# Response of the CASPT2 energy and reference weight for $N$ separated H₂ molecules

I take $N$ well-separated H₂ molecules and ask how the second-order energy $E_2$ and the reference weight $w$ respond to four changes, made one at a time: doubling $N$, stretching the bonds, shifting the zeroth-order levels, and moving some molecules into the active space. For each I predict sign and size first and then recalculate.

## The second-order equations

I use atomic units, a nonrelativistic Hamiltonian $H$ with fixed nuclei, and a finite set of real orthonormal orbitals, divided into inactive, active and virtual ones. The complete active space (CAS) holds all configurations with the inactive orbitals doubly occupied and the virtual orbitals empty. The reference $|0\rangle$ is a normalized singlet eigenvector of $H$ within this space, with energy $E_{\rm ref}$.

With spin-summed excitation operators $\hat E_{pq}$, the density matrix $D_{rs}=\langle0|\hat E_{rs}|0\rangle$, one-electron integrals $h_{pq}$ and two-electron integrals in chemists' notation, the generalized Fock operator is

$$\hat F=\sum_{pq}f_{pq}\hat E_{pq},\qquad f_{pq}=h_{pq}+\sum_{rs}D_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right].$$

Let $P_0$ project on the reference, $P_K$ on the rest of the CAS, $P_{SD}$ on the span of those functions $\hat E_{pq}\hat E_{rs}|0\rangle$ that lie outside the CAS, and $P_X$ on the remainder. Second-order perturbation theory on a CAS reference (CASPT2) starts from

$$H_0=P_0\hat FP_0+P_K\hat FP_K+P_{SD}\hat FP_{SD}+P_X\hat FP_X .$$

The projectors make $|0\rangle$ an eigenvector of $H_0$, with eigenvalue $E_0=\langle0|\hat F|0\rangle$. With $\langle0|1\rangle=0$, the first-order function obeys

$$(H_0-E_0)|1\rangle=-(H-E_{\rm ref})|0\rangle,\qquad E_2=\langle0|H|1\rangle .\tag{1}$$

The source on the right has no component in the CAS, because $|0\rangle$ diagonalizes $H$ there. It has none in $X$, because $H$ contains at most two-electron operators. Since $H_0$ is block diagonal, I can expand $|1\rangle=\sum_\mu c_\mu|\mu\rangle$ in a linearly independent basis of the $SD$ space. With $F_{\mu\nu}=\langle\mu|\hat F|\nu\rangle$, $S_{\mu\nu}=\langle\mu|\nu\rangle$ and $V_\mu=\langle\mu|H|0\rangle$, equation (1) becomes

$$\mathbf M\mathbf c=-\mathbf V,\qquad \mathbf M=\mathbf F-E_0\mathbf S,\qquad E_2=\mathbf V\cdot\mathbf c .\tag{2}$$

The Hylleraas functional of a trial function $|\tilde1\rangle$ with coefficients $\tilde{\mathbf c}$ is

$$J(\tilde{\mathbf c})=\langle\tilde1|H_0-E_0|\tilde1\rangle+2\langle\tilde1|H|0\rangle=\tilde{\mathbf c}^T\mathbf M\tilde{\mathbf c}+2\mathbf V\cdot\tilde{\mathbf c}.$$

When I put $\tilde{\mathbf c}=\mathbf c+\mathbf d$, the term linear in $\mathbf d$ is $2\mathbf d\cdot(\mathbf M\mathbf c+\mathbf V)=0$, which leaves

$$J(\mathbf c+\mathbf d)=E_2+\mathbf d^T\mathbf M\mathbf d .\tag{3}$$

I require $H_0-E_0$ to be positive definite on the $SD$ space. Then $E_2$ is the minimum of $J$, and $J(\mathbf 0)=0$ gives $E_2\le0$. The weight of the reference in the normalized function $|0\rangle+|1\rangle$ is

$$w=\frac1{1+\langle1|1\rangle},\qquad \langle1|1\rangle=\mathbf c^T\mathbf S\mathbf c .$$

Two rules for small changes follow. The change of $\mathbf c$ drops out of the energy because $J$ is stationary, and the rule for $w$ comes from differentiating its definition:

$$\delta E_2=\mathbf c^T\,\delta\mathbf M\,\mathbf c+2\,\delta\mathbf V\cdot\mathbf c,\qquad \delta w=-w(1-w)\,\delta\ln\langle1|1\rangle .\tag{4}$$

## Empty active space and $N$ copies

With no active orbitals, $|0\rangle$ is a closed-shell determinant and $P_K=0$. I choose canonical Hartree–Fock orbitals, so that $f_{pq}=\varepsilon_p\delta_{pq}$. Every determinant is then an eigenvector of $\hat F$, and $H_0=\hat F$. In a basis of determinants $\mathbf S$ is the unit matrix and $\mathbf M$ is diagonal, while Brillouin's theorem removes the single excitations from $\mathbf V$. For occupied spin orbitals $i,j$ and virtual ones $a,b$, with antisymmetrized integrals $\langle ij\|ab\rangle$, equation (2) gives

$$E_2=-\frac14\sum_{ijab}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},$$

the second-order Møller–Plesset (MP2) energy.

By well separated I mean that all overlaps and interactions between different molecules are set to zero. Both $H$ and $\hat F$ are then sums over molecules. In orbitals localized on the molecules, $\mathbf V$ vanishes unless the double excitation lies within one molecule, and excitations on different molecules are orthogonal. If one molecule has second-order energy $e_2$ and squared first-order norm $s$, then $N$ identical closed-shell copies have

$$E_2=Ne_2,\qquad \langle1|1\rangle=Ns,\qquad w=\frac1{1+Ns}.\tag{5}$$

## The model molecule

I place one normalized Gaussian $(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$ on each of the protons $A$ and $B$. The assumed exponent is $\alpha$ = 0.4 bohr⁻² and the assumed bond length is $R$ = 1.4 bohr; all numbers below belong to this model.

The two functions overlap by $\sigma=e^{-\alpha R^2/2}$. Their normalized sum $g$ and difference $u$ have opposite parity, so $f_{gu}=0$ and they are the canonical orbitals of the configuration $g^2$.

A product of two basis functions is a Gaussian of exponent $2\alpha$, with charge 1 on a proton or charge $\sigma$ at the bond midpoint. A unit Gaussian charge of exponent $\beta$ has the potential $\phi_\beta(d)=\operatorname{erf}(\sqrt\beta\,d)/d$ at distance $d$, with $\phi_\beta(0)=2\sqrt{\beta/\pi}$, and two unit charges of exponent $2\alpha$ repel with energy $\phi_\alpha(d)$. Adding the kinetic terms to the nuclear attraction, I get

$$h_{AA}=\tfrac32\alpha-\phi_{2\alpha}(0)-\phi_{2\alpha}(R),\qquad h_{AB}=\sigma\left[\tfrac12\alpha(3-\alpha R^2)-2\phi_{2\alpha}(R/2)\right],$$

and $h_{gg},h_{uu}=(h_{AA}\pm h_{AB})/(1\pm\sigma)$, the upper sign belonging to $g$. With $U=\phi_\alpha(0)$, $W=\phi_\alpha(R)$ and $Z=\sigma\phi_\alpha(R/2)$, the two-electron integrals are

$$(gg|gg),\,(uu|uu)=\frac{U+W\pm4Z+2\sigma^2U}{2(1\pm\sigma)^2},$$

$$(gg|uu)=\frac{U+W-2\sigma^2U}{2(1-\sigma^2)},\qquad k\equiv(gu|gu)=\frac{U-W}{2(1-\sigma^2)}.$$

The orbital gap is

$$\Delta=\varepsilon_u-\varepsilon_g=h_{uu}-h_{gg}+2(gg|uu)-k-(gg|gg).$$

Each molecule has one double excitation, $g^2\to u^2$, with $V=k$ and $M=2\Delta$. Its amplitude, energy and squared norm are

$$c=-\frac k{2\Delta},\qquad e_2=-\frac{k^2}{2\Delta},\qquad s=\frac{k^2}{4\Delta^2}.\tag{6}$$

I find $k$ = 0.138 hartree and $\Delta$ = 1.02 hartree. The gap is positive, so the minimum property (3) applies. Equation (6) gives $e_2$ = −0.00928 hartree and $s$ = 0.00454. My baseline is $N$ = 100 with an empty active space, for which $E_2$ = −0.928 hartree and $w$ = 0.688.

## Change 1: twice as many molecules

**Reasoning.** New molecules add diagonal blocks to $\mathbf M$ and leave the old blocks and amplitudes as they were. The energy and the squared norm must both double. With $\delta\ln\langle1|1\rangle=\ln2$, rule (4) predicts a fall of the weight, $\delta w\approx$ −0.149.

**Calculation.** Eliminating $Ns$ from (5) gives

$$w(2N)=\frac{w(N)}{2-w(N)},$$

which is 0.524, a change of −0.164. The weight passes through one half at $N=1/s$, about 220 molecules. The energy per molecule is $e_2$ at every $N$, so this fall of $w$ occurs with no change in the description of any molecule. The combination $(1/w-1)/N=s$ removes the dependence on size.

## Change 2: longer bonds

**Reasoning.** I multiply every bond length by 1.1. To anticipate the sign I look at large $R$, where $\sigma$ vanishes faster than any power of $1/R$. There $h_{uu}-h_{gg}\to0$ and $W\to1/R$, so that $k\to(U-1/R)/2$ and $\Delta\to1/R$. The limiting coupling $U/2$ = 0.357 hartree exceeds the baseline $k$, and the gap closes. I therefore expect stretching to raise the numerators in (6) and lower the denominators, making $E_2$ more negative and $w$ smaller.

For the size I need the logarithmic slopes at the baseline. They are $\kappa=d\ln k/d\ln R$ = 0.273 and $\gamma=d\ln\Delta/d\ln R$ = −0.566, both with the expected sign. Equations (4) and (6) give

$$\delta E_2\approx(2\kappa-\gamma)E_2\,\delta\ln R,\qquad \delta w\approx-2w(1-w)(\kappa-\gamma)\,\delta\ln R,$$

that is, $\delta E_2\approx$ −0.0984 hartree and $\delta w\approx$ −0.0343.

**Calculation.** At $R$ = 1.54 bohr the integrals give $k$ = 0.142 hartree and $\Delta$ = 0.965 hartree. Then $E_2$ = −1.04 hartree and $w$ = 0.650. Here the fall of $w$ comes from a change in each molecule, since $s$ has risen to 0.00539.

## Change 3: a level shift

**Reasoning.** I add $\eta P_{SD}$ to $H_0$, with $\eta$ = 0.2 hartree. Then $\delta\mathbf M=\eta\mathbf S$ and $\delta\mathbf V=0$. Rule (4), together with $d\mathbf c/d\eta=-\mathbf M^{-1}\mathbf S\mathbf c$ from (2), gives at $\eta=0$

$$\frac{dE_2}{d\eta}=\langle1|1\rangle=\frac{1-w}{w},\qquad \frac{d\langle1|1\rangle}{d\eta}=-2(\mathbf S\mathbf c)^T\mathbf M^{-1}(\mathbf S\mathbf c).$$

For positive definite $\mathbf M$ and nonzero $\mathbf V$, the first derivative is positive and the second expression is negative, so both $E_2$ and $w$ rise. In the model $\delta\ln\langle1|1\rangle\approx-\eta/\Delta$. I predict $\delta E_2\approx$ 0.0908 hartree and $\delta w\approx$ 0.0420. The shifted amplitudes differ from the unshifted ones in first order, so by (3) the unshifted functional evaluated with them should rise in second order.

**Calculation.** With $x=\eta/(2\Delta)$ = 0.0978, each amplitude becomes $c/(1+x)$, and

$$E_2(\eta)=\frac{E_2}{1+x},\qquad w(\eta)=\frac1{1+Ns/(1+x)^2}.$$

These are −0.845 hartree and 0.726. The shifted equation $(\mathbf M+\eta\mathbf S)\mathbf c_\eta=-\mathbf V$ turns the unshifted functional into

$$J(\mathbf c_\eta)=E_2(\eta)-\eta\,\mathbf c_\eta^T\mathbf S\mathbf c_\eta=E_2\left[1-\frac{x^2}{(1+x)^2}\right].$$

This lies 0.00737 hartree above the minimum, whereas $E_2(\eta)$ lies 0.0827 hartree above it.

A shift can undo the effect of Change 1 on the weight. That requires $(1+x)^2=2$, or $\eta=2\Delta(\sqrt2-1)$ = 0.847 hartree. The functional then retains the fraction $\sqrt2-\tfrac12$ = 0.914 of the unshifted energy, whatever the values of $k$ and $\Delta$.

## Change 4: some molecules made active

**Reasoning.** I make both orbitals of $m$ = 20 molecules active, which puts $2m$ electrons in $2m$ active orbitals. In the basis $g^2,u^2$, and measured from the energy of $g^2$, one molecule has the Hamiltonian

$$\begin{pmatrix}0&k\\k&G\end{pmatrix},\qquad G=2(h_{uu}-h_{gg})+(uu|uu)-(gg|gg).$$

As reference I take the product of its lower eigenvector $\psi$ on each active molecule and $g^2$ on each of the others. An active molecule is now in an eigenstate of its own Hamiltonian and contributes nothing to the source in (1). I expect the fraction $m/N$ of both $E_2$ and $\langle1|1\rangle$ to disappear. This predicts $\delta E_2=-me_2$ = 0.186 hartree and, with $\delta\ln\langle1|1\rangle=\ln(1-m/N)$, a rise $\delta w\approx$ 0.0479.

**Calculation.** The source consists of $N-m$ orthonormal functions, each with one inactive molecule excited to $u^2$ and each with coefficient $k$. I still have to find their denominators, because $\psi$ need not be an eigenvector of $\hat F$.

Acting on a source function, $\hat F$ returns that function times $E_0+2\Delta$, plus terms in which one $\psi$ is replaced by its orthogonal partner. These extra terms have two inactive holes, two virtual electrons and a changed active part. In $\hat E_{pq}\hat E_{rs}|0\rangle$, making two such holes and two such electrons uses up both operators and leaves the active part unchanged. The extra terms therefore lie in $X$, and the projectors in $H_0$ remove them. The denominators remain $2\Delta$, so

$$E_2=(N-m)e_2,\qquad w=\frac1{1+(N-m)s}.$$

The values are −0.743 hartree and 0.734.

The reference energy changes as well, by $me_c$, where $e_c=G/2-\sqrt{G^2/4+k^2}$ is the negative root of $p(e)=e^2-Ge-k^2$. The total $E_{\rm ref}+E_2$ thus changes by $m(e_c-e_2)$. Its sign follows from

$$p(e_2)=e_2\,(e_2+2\Delta-G).$$

Since $p$ is negative between its roots and $e_2<0$, the total falls if $G<2\Delta+e_2$. The model has $G$ = 1.25 hartree and $2\Delta+e_2$ = 2.04 hartree, so the condition is met. Directly, $e_c$ = −0.0150 hartree, and the total changes by −0.114 hartree although $E_2$ itself rises.

## Predictions against calculations

All changes are measured from the baseline, with energies in hartree.

| Change | $\delta E_2$ predicted | $\delta E_2$ calculated | $\delta w$ predicted | $\delta w$ calculated |
|---|---|---|---|---|
| $N$ doubled | −0.928 | −0.928 | −0.149 | −0.164 |
| $R$ multiplied by 1.1 | −0.0984 | −0.112 | −0.0343 | −0.0379 |
| Shift of 0.2 hartree | 0.0908 | 0.0827 | 0.0420 | 0.0386 |
| 20 molecules active | 0.186 | 0.186 | 0.0479 | 0.0458 |

Every prediction has the calculated sign and differs from the calculated value by less than a fifth of it. In this model the four responses of the weight are cases of one formula,

$$\frac1w-1=(N-m)\left(\frac{k}{2\Delta+\eta}\right)^2 .$$

Changes 1 and 4 act on the number of molecules treated by perturbation theory, and Changes 2 and 3 act on the amplitude that each of them carries.

The reference weight $w$ is plotted against $N$ for the baseline ($R$ = 1.4 bohr, no shift, empty active space) and, one change at a time, for $R$ = 1.54 bohr, $\eta$ = 0.2 hartree and $m$ = 20; Change 1 is the step along the baseline curve from $N$ = 100 to 200. On the logarithmic axis, changing the amplitude slides the curve without altering its shape, toward smaller $N$ for the longer bonds and toward larger $N$ for the level shift. The active molecules restore $w=1$ at $N=m$, but their curve approaches the baseline as $N$ grows, and in all four cases the weight keeps falling with size.

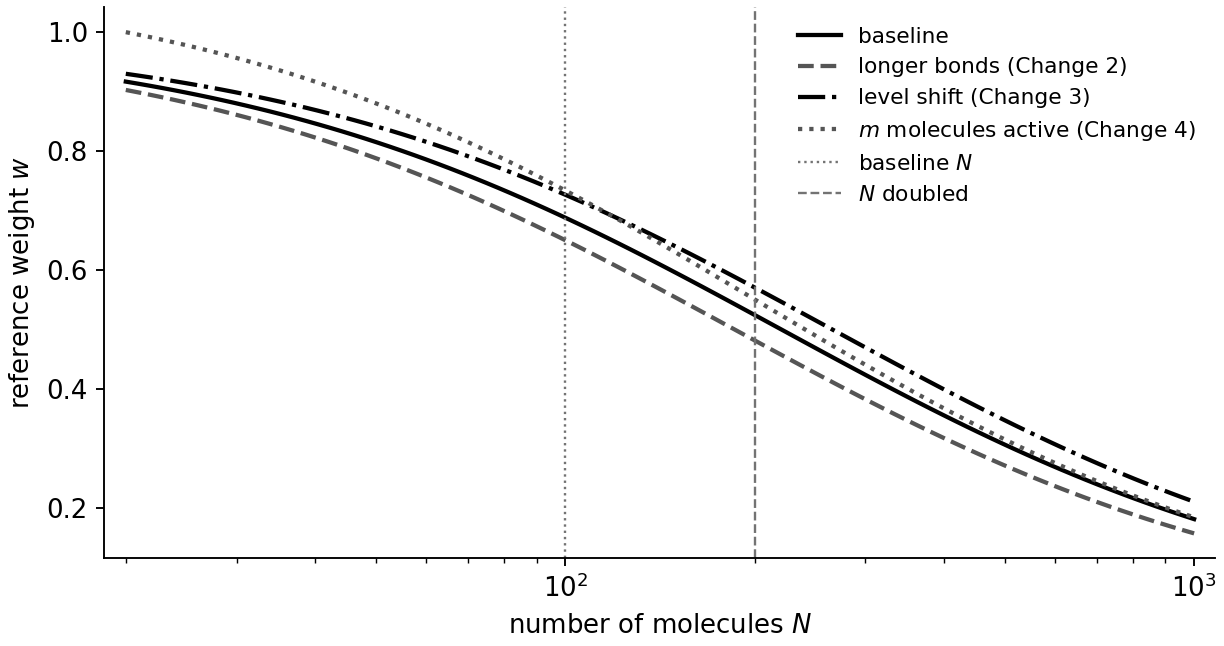

